# Choosing the function for a Newton search on a trap current

**The claim:** *A tunnelling current varies exponentially with distance, so take its logarithm before searching for the maximum.*

The case here is a computed model: an electron crosses a 3.0 nm oxide from a thin semiconductor channel to a thin gate by way of a single trap. Lattice relaxation is included in a classical estimate. The task is to find the trap distance $a$ from the channel that gives the greatest current $I$.

The functions $I$, $\ln I$ and $1/I$ all have their stationary point at the same position $a_*$. Newton's method moves $a$ by $-f'/f''$, where $f$ is the function supplied and primes are derivatives with respect to $a$. All three searches below start at mid-oxide.

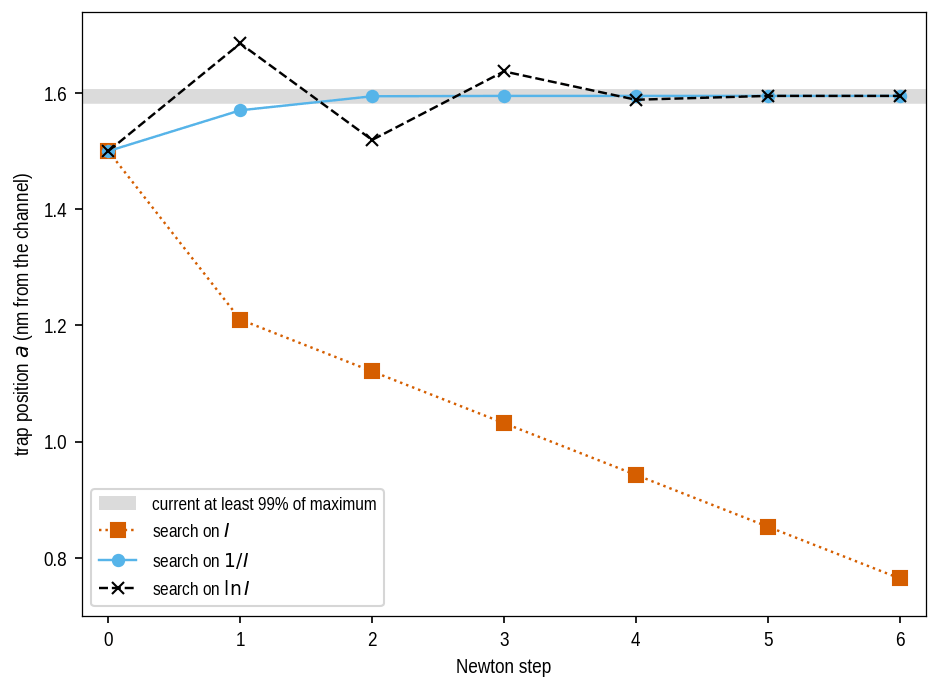

Follow the black crosses. They do reach the grey band, but the first step lands on the far side of it, almost as far out as the start. The claim survives here by a narrow margin, which can be calculated.

The two tunnelling steps happen in succession, so their contributions to $1/I$ add. One grows exponentially with $a$ and the other falls at the same rate. Measured from the optimum, the sum is

$$\frac{1}{I}\propto\cosh u,\qquad u=2\eta(a-a_*),$$

where $\eta=5.612\ \mathrm{nm^{-1}}$ is the decay constant of the electron wave in the oxide. The Newton updates are then

- for $\ln I$: $u\to u-\sinh u\cosh u$
- for $1/I$: $u\to u-\tanh u$

The logarithmic search repeats its error with the opposite sign when $\sinh u\cosh u=2u$, that is, at $|u|\approx1.089$, or 0.097 nm from the optimum. The start at 1.500 nm is 0.095 nm from the optimum at 1.595 nm. Had it been 0.01 nm closer to the channel, the black zigzag would have grown instead of shrinking.

The exponential itself causes the trouble. Far from the maximum, $\ln I$ is nearly a straight line. Its slope stays finite while its curvature vanishes, so the Newton step becomes enormous. The logarithm makes an exponential easy to fit with a line, but Newton's method needs curvature.

The orange squares show a different failure. At the start, $I(a)$ is already outside its inflection point and curves upwards. The local parabola therefore has a minimum, on the side away from the peak, and the search heads for it. Once the squares settle into a straight descent, their spacing has a physical meaning: on an exponential flank, $|f'/f''|=1/(2\eta)$. Between steps 2 and 6 they fall by about 0.355 nm, or 0.089 nm per step, which gives $\eta\approx5.6\ \mathrm{nm^{-1}}$. The failed search has measured the decay constant.

The search on $1/I$ has the same step length far out, but the opposite direction. Its curvature is positive everywhere, and since $|\tanh u|<|u|$ for every nonzero $u$, each step moves closer without crossing the optimum. Count how many steps the blue circles need to enter the band, then do the same for the crosses.

**Which setting to choose**

- **Poorly known optimum:** use $1/I$. Allow roughly one step for each 0.089 nm of initial error. A start at 1.00 nm, for example, enters the 99% band after seven steps.
- **Search on $\ln I$:** first bring the start well within 0.097 nm of the optimum. For another oxide barrier, this limit scales as $1/\eta$, so a higher barrier makes it tighter.
- **Search on $I$ itself:** check the sign of the curvature before accepting a step. It must be negative at a maximum, although a negative sign alone does not guarantee convergence.

The choice of $1/I$ relies on $I$ being the trap current alone. If a direct current flows in parallel, subtract it first; otherwise the reciprocal of the total levels off far from the optimum and loses the upward curvature that makes the search safe.